Dear Helene,

A magnetic moment that follows the Curie law down to zero temperature contradicts the third law, and the same argument fixes the low-temperature limits of thermal expansion, of the thermal pressure coefficient, of the temperature derivative of surface free energy and of the slopes of first-order lines. I derive these limits first. Then I apply them to localised donor spins in a doped semiconductor, where exchange between neighbours replaces the Curie law by something the third law permits.

\section*{1. Premises}

Let $x$ stand for one of the variables pressure $p$, volume $V$, magnetic field $B$ or surface area $A$, with the others held fixed. The system is in equilibrium, and $x$ lies in a closed interval inside which the system stays in one phase.

\textbf{Premise 1 (third law).} As $T\to0$, the entropy $S(T,x)$ tends to a constant $S_0$ that depends neither on $x$ nor on the phase. I use Planck's convention $S_0=0$.

\textbf{Premise 2 (smoothness).} At each $T>0$ the derivative $\partial S/\partial x$ is continuous in $x$, and as $T\to0$ it converges uniformly on the interval.

Under Premise 2 the limit and the derivative may be exchanged, by the standard theorem on uniformly convergent derivatives. Hence
\begin{equation}
\lim_{T\to0}\left(\frac{\partial S}{\partial x}\right)_T
=\frac{d}{dx}\lim_{T\to0}S(T,x)=\frac{dS_0}{dx}=0 .
\label{eq:key}
\end{equation}
The first four results of the next section are \eqref{eq:key} read through a Maxwell relation; the two on coexistence lines follow from Premise 1 and the equality of the Gibbs energies.

The heat capacity $C=T(\partial S/\partial T)_x$ is limited too. Suppose it had a limit $c>0$. Then $S(T_1)-S(T)=\int_T^{T_1}(C/T')\,dT'$ would grow like $c\ln(T_1/T)$ without bound as $T\to0$, whereas Premise 1 makes it finite. So if $C$ has a limit, that limit is zero.

\section*{2. Coefficients that vanish}

\textbf{Thermal expansion.} From $dG=-S\,dT+V\,dp$, equality of the mixed second derivatives of $G$ gives $(\partial V/\partial T)_p=-(\partial S/\partial p)_T$. The volume tends to a positive value, so
\begin{equation}
\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_p
=-\frac1V\left(\frac{\partial S}{\partial p}\right)_T\to0 .
\end{equation}

\textbf{Thermal pressure.} From $dF=-S\,dT-p\,dV$ the same step gives
\begin{equation}
\left(\frac{\partial p}{\partial T}\right)_V=\left(\frac{\partial S}{\partial V}\right)_T\to0 .
\end{equation}

\textbf{Magnetic moment.} Let $m$ be the moment along the field $B$ at the spins, and let the volume be fixed. With the field energy of the empty coil left out, $dF=-S\,dT-m\,dB$, and
\begin{equation}
\left(\frac{\partial m}{\partial T}\right)_B=\left(\frac{\partial S}{\partial B}\right)_T\to0 .
\label{eq:mag}
\end{equation}

\textbf{Surface free energy.} Let area be created by cleavage along a fixed crystal plane, at fixed volume and particle number, and let $\sigma$ be the reversible work per area. Then $dF=-S\,dT+\sigma\,dA$, and
\begin{equation}
\left(\frac{\partial\sigma}{\partial T}\right)_A=-\left(\frac{\partial S}{\partial A}\right)_T\to0 .
\end{equation}

\textbf{First-order lines.} Two phases 1 and 2 of one substance coexist along $p(T)$. On this line I apply the third law to both phases, so that $S_2-S_1\to0$. Their Gibbs energies are equal all along the line, hence so are the changes:
\begin{equation}
-S_1\,dT+V_1\,dp=-S_2\,dT+V_2\,dp
\quad\Longrightarrow\quad
\frac{dp}{dT}=\frac{S_2-S_1}{V_2-V_1}.
\end{equation}
If $V_2-V_1$ has a nonzero limit, then $dp/dT\to0$.

\textbf{Critical field.} Take a type-I superconductor shaped as a long thin rod parallel to the field $H$, at fixed pressure. Here $dG=-S\,dT-\mu_0m\,dH$. The superconducting phase expels the flux, so $m=-VH$; the normal phase is taken as non-magnetic, so $m=0$. Along the coexistence line $H=H_c(T)$ the changes of $G$ are again equal:
\begin{equation}
-S_s\,dT+\mu_0VH_c\,dH_c=-S_n\,dT
\quad\Longrightarrow\quad
\frac{dH_c}{dT}=-\frac{S_n-S_s}{\mu_0VH_c}.
\end{equation}
The numerator tends to zero on the line, and $H_c$ tends to a positive value. Therefore $dH_c/dT\to0$.

\section*{3. How fast the expansion vanishes}

The third law gives the limit zero; the rate needs the heat capacity. Define the isothermal bulk modulus $K=-V(\partial p/\partial V)_T$. Differentiating the identity $p\bigl(T,V(T,p)\bigr)=p$ with respect to $T$ at fixed $p$ gives
\begin{equation}
\left(\frac{\partial p}{\partial T}\right)_V
=-\left(\frac{\partial p}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_p=\alpha K .
\label{eq:ak}
\end{equation}

Now let $C_V=a(V)\,T^n$ at low temperature, with $n>0$ and $a$ differentiable. By Premise 1 the entropy has no volume-dependent constant of integration, so
\begin{equation}
S=\int_0^T\frac{C_V}{T'}\,dT'=\frac{a(V)\,T^n}{n},
\qquad
\alpha K=\left(\frac{\partial S}{\partial V}\right)_T=\frac{a'(V)\,T^n}{n}.
\end{equation}
The Gr\"uneisen parameter, defined by $\gamma=V\alpha K/C_V$, is then independent of temperature at fixed volume:
\begin{equation}
\gamma=\frac{V\,a'(V)}{n\,a(V)},\qquad
\alpha=\frac{\gamma\,C_V}{VK}.
\label{eq:gru}
\end{equation}
With $K$ tending to a positive limit and $\gamma$ to a nonzero one, $\alpha$ is proportional to $C_V$ at leading order.

For the difference of the heat capacities, write the entropy as $S\bigl(T,V(T,p)\bigr)$ and differentiate at fixed $p$:
\begin{equation}
C_p=C_V+T\left(\frac{\partial S}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_p .
\end{equation}
The first factor is $\alpha K$ by the Maxwell relation and \eqref{eq:ak}; the second is $\alpha V$. With \eqref{eq:gru},
\begin{equation}
C_p-C_V=TV\alpha^2K=\frac{\gamma^2C_V^2\,T}{VK}
=\frac{\gamma^2a^2}{VK}\,T^{2n+1}.
\label{eq:cpcv}
\end{equation}

In a non-magnetic insulating crystal whose low-energy excitations are acoustic phonons, Debye's law gives $n=3$, and the difference scales as $T^7$. In a normal metal with a Sommerfeld term, $C_V=a_1T+a_3T^3$. The entropy is $a_1T+a_3T^3/3$, its volume derivative begins with $a_1'T$, and for $a_1'\neq0$ the linear term decides. This is $n=1$, and the difference scales as $T^3$. Halving the temperature thus divides the leading term by 128 in the insulator and by 8 in the metal.

\section*{4. Why the Curie law has to fail}

Consider localised spins $1/2$ with an isotropic $g$ factor, taken positive, and write $k$ for Boltzmann's constant and
\begin{equation}
b=\frac{g\mu_BB}{kT}.
\end{equation}
The Curie law for one spin is $m=g\mu_B\,b/4=g^2\mu_B^2B/(4kT)$. Its slope at fixed field is
\begin{equation}
\left(\frac{\partial m}{\partial T}\right)_B=-\frac{g^2\mu_B^2B}{4kT^2},
\end{equation}
which diverges as $T\to0$, whereas \eqref{eq:mag} demands zero.

The entropy also bounds the temperature at which the law must fail. If the law held at temperature $T$ for all fields from 0 to $B$, integrating the Maxwell relation over the field would give
\begin{equation}
S(T,B)-S(T,0)=\int_0^B\left(\frac{\partial m}{\partial T}\right)_{B'}dB'
=-\frac{k\,b^2}{8}.
\end{equation}
A two-state spin has $S(T,0)\le k\ln2$ and $S(T,B)\ge0$. So $b^2\le8\ln2$, and below
\begin{equation}
T^*=\frac{g\mu_BB}{k\sqrt{8\ln2}}
\label{eq:tstar}
\end{equation}
the law cannot hold over that whole range of fields.

Saturation is the first repair. An isolated spin has energies $\pm g\mu_BB/2$, so $m=\tfrac12g\mu_B\tanh(b/2)$. At any fixed $B>0$ the slope of this moment does tend to zero. But the integral over the field, taken with $dB=(kT/g\mu_B)\,db$, is
\begin{equation}
\int_0^\infty\left(\frac{\partial m}{\partial T}\right)_BdB
=-\frac k4\int_0^\infty\frac{b\,db}{\cosh^2(b/2)}=-k\ln2
\end{equation}
at every temperature. The reason is the twofold degeneracy at $B=0$: the zero-field entropy stays at $k\ln2$, and Premise 1 fails there. To satisfy the third law at zero field, the Hamiltonian needs a term that lifts this degeneracy.

\section*{5. Exchange-coupled donor pairs}

As a model of such a term, let the donor electrons form equal, independent pairs with antiferromagnetic exchange $J>0$:
\begin{equation}
\mathcal H=J\,\mathbf S_1\!\cdot\!\mathbf S_2+g\mu_BB\,(S_{1z}+S_{2z}),
\end{equation}
with spin operators in units of $\hbar$. The product $\mathbf S_1\!\cdot\!\mathbf S_2$ equals $-3/4$ in the singlet and $1/4$ in the triplet. Measured from the singlet, the four energies are $0$, $J-g\mu_BB$, $J$ and $J+g\mu_BB$. With $j=J/kT$ the partition function of a pair is
\begin{equation}
Z=1+e^{-j}(1+2\cosh b).
\end{equation}
From here on, $m$ and $S$ refer to one pair. The moment is $m=kT\,\partial\ln Z/\partial B=g\mu_B\,\partial\ln Z/\partial b$ at fixed $j$, so
\begin{equation}
m=\frac{2g\mu_B\sinh b}{D},\qquad D=e^j+1+2\cosh b .
\label{eq:m}
\end{equation}
The entropy is $k\ln Z$ plus the mean energy over $T$:
\begin{equation}
\frac Sk=\ln Z+\frac{j(1+2\cosh b)-2b\sinh b}{D}.
\label{eq:s}
\end{equation}

At fixed $B$, both $j$ and $b$ vary as $1/T$, so $T\,\partial/\partial T=-(j\,\partial/\partial j+b\,\partial/\partial b)$. Applied to \eqref{eq:m}, and with $\cosh^2b-\sinh^2b=1$, this gives
\begin{equation}
\left(\frac{\partial m}{\partial T}\right)_B=\frac{2g\mu_B}{TD^2}
\Bigl[e^j(j\sinh b-b\cosh b)-b\cosh b-2b\Bigr].
\label{eq:slope}
\end{equation}

Let $0\le B\le B_1$ with $g\mu_BB_1<J$, so that $b<j$. The first bracketed term is at most $j\,e^{j+b}$ in magnitude, because $j\sinh b$ and $b\cosh b$ both lie between 0 and $j\,e^b$. The other two together are at most $3j\,e^{j+b}$. Since $D>e^j$,
\begin{equation}
\left|\frac{\partial m}{\partial T}\right|\le
\frac{8g\mu_B J}{kT^2}\,e^{-(J-g\mu_BB_1)/kT}\to0 .
\label{eq:bound}
\end{equation}
The bound does not contain $B$, so the convergence is uniform, and Premise 2 is proved for this model. Premise 1 holds as well: as $T\to0$ in this range of fields, $Z\to1$ and the fraction in \eqref{eq:s} vanishes, hence $S\to0$.

For fixed $B$ with $0<g\mu_BB<J$, the leading term of \eqref{eq:slope} is
\begin{equation}
\left(\frac{\partial m}{\partial T}\right)_B\simeq
g\mu_B\,\frac{J-g\mu_BB}{kT^2}\,e^{-(J-g\mu_BB)/kT}.
\end{equation}
It is positive: close to zero temperature, warming increases the moment, opposite to the Curie law.

The field $g\mu_BB=J$ is excluded for a reason. There the singlet and the lowest triplet state cross, the ground state is doubly degenerate, and \eqref{eq:s} tends to $k\ln2$.

At small field, \eqref{eq:m} gives the susceptibility of a pair,
\begin{equation}
\chi=\lim_{B\to0}\frac mB=\frac{2g^2\mu_B^2}{kT\,(e^j+3)} .
\label{eq:chi}
\end{equation}
For $kT\gg J$ this becomes $g^2\mu_B^2/(2kT)$, the Curie law of two spins. For $T\to0$ it vanishes. In between, $\chi\propto j/(e^j+3)$ has its maximum where $(j-1)e^j=3$. The left side is increasing for $j>0$ and starts from $-1$, so there is one root. With Lambert's function $W$, defined by $We^W=y$ for $W(y)$,
\begin{equation}
j_{\rm m}=1+W(3/e),\qquad T_{\rm m}=\frac{J}{k\,j_{\rm m}} .
\label{eq:peak}
\end{equation}

\section*{6. Numbers for a model sample}

I assume $J=0.1$ meV and $g=2$ for every pair, and take a field of 0.01 T. The Zeeman energy $g\mu_BB$ is 0.00116 meV, smaller than $J$, so the bound \eqref{eq:bound} applies. The root is $j_{\rm m}=1.604$, and the susceptibility peaks at $T_{\rm m}=0.724$ K.

The table compares one pair, from \eqref{eq:m} and \eqref{eq:slope}, with the Curie moment of two spins, $m_{\rm C}=g\mu_B\,b/2$. Moments are in $10^{-3}\mu_B$, slopes at fixed field in $10^{-3}\mu_B$ per kelvin.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $m_{\rm C}$ & $m$ & $\partial m_{\rm C}/\partial T$ & $\partial m/\partial T$\\
\hline
2 & 6.72 & 5.61 & −3.36 & −2.20\\
1 & 13.4 & 8.68 & −13.4 & −3.49\\
0.5 & 26.9 & 8.15 & −53.7 & 12.9\\
0.2 & 67.2 & 0.805 & −336 & 19.1\\
0.1 & 134 & 0.00492 & −1340 & 0.521\\
\hline
\end{tabular}
\end{center}

The Curie slope grows as $1/T^2$ on cooling. The slope of the pair changes sign between 1 K and 0.5 K, and from 0.2 K to 0.1 K it falls by a factor of 36.7. At 0.1 K the entropy \eqref{eq:s} is 3.47 × 10⁻⁴$\,k$ per pair, compared with $k\ln4$ in the limit of high temperature.

How does the moment of a pair leave the Curie law on cooling? The figure shows $m$ and $m_{\rm C}$ against temperature on logarithmic axes, with $B=0.01$ T, $J=0.1$ meV and $g=2$ held fixed. The curves nearly coincide at the warm end; on cooling $m$ falls below $m_{\rm C}$, passes through a maximum close to $T_{\rm m}$ and then drops steeply, while $m_{\rm C}$ keeps rising.

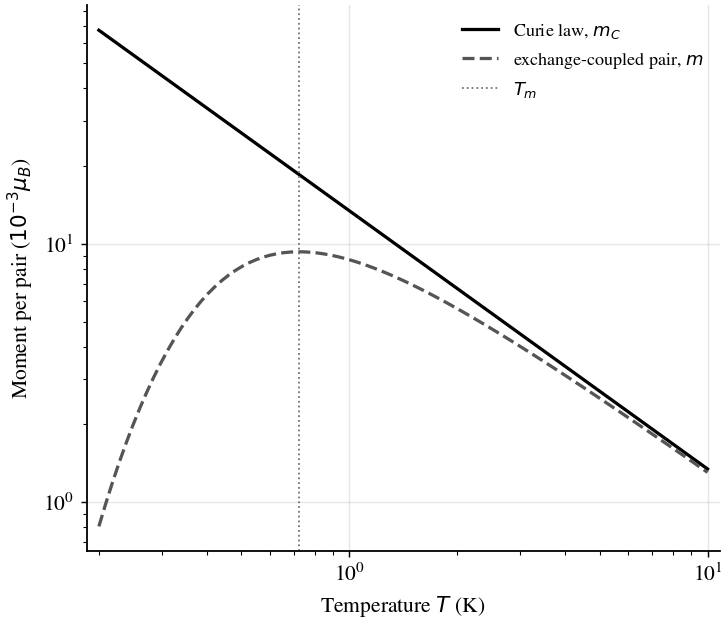

The entropy bound \eqref{eq:tstar} gives $T^*=0.00571$ K at this field. That is below $T_{\rm m}$: in the model sample, exchange ends the Curie law at a higher temperature than the one at which the entropy of free spins would forbid it.

Yours,\\
Tobias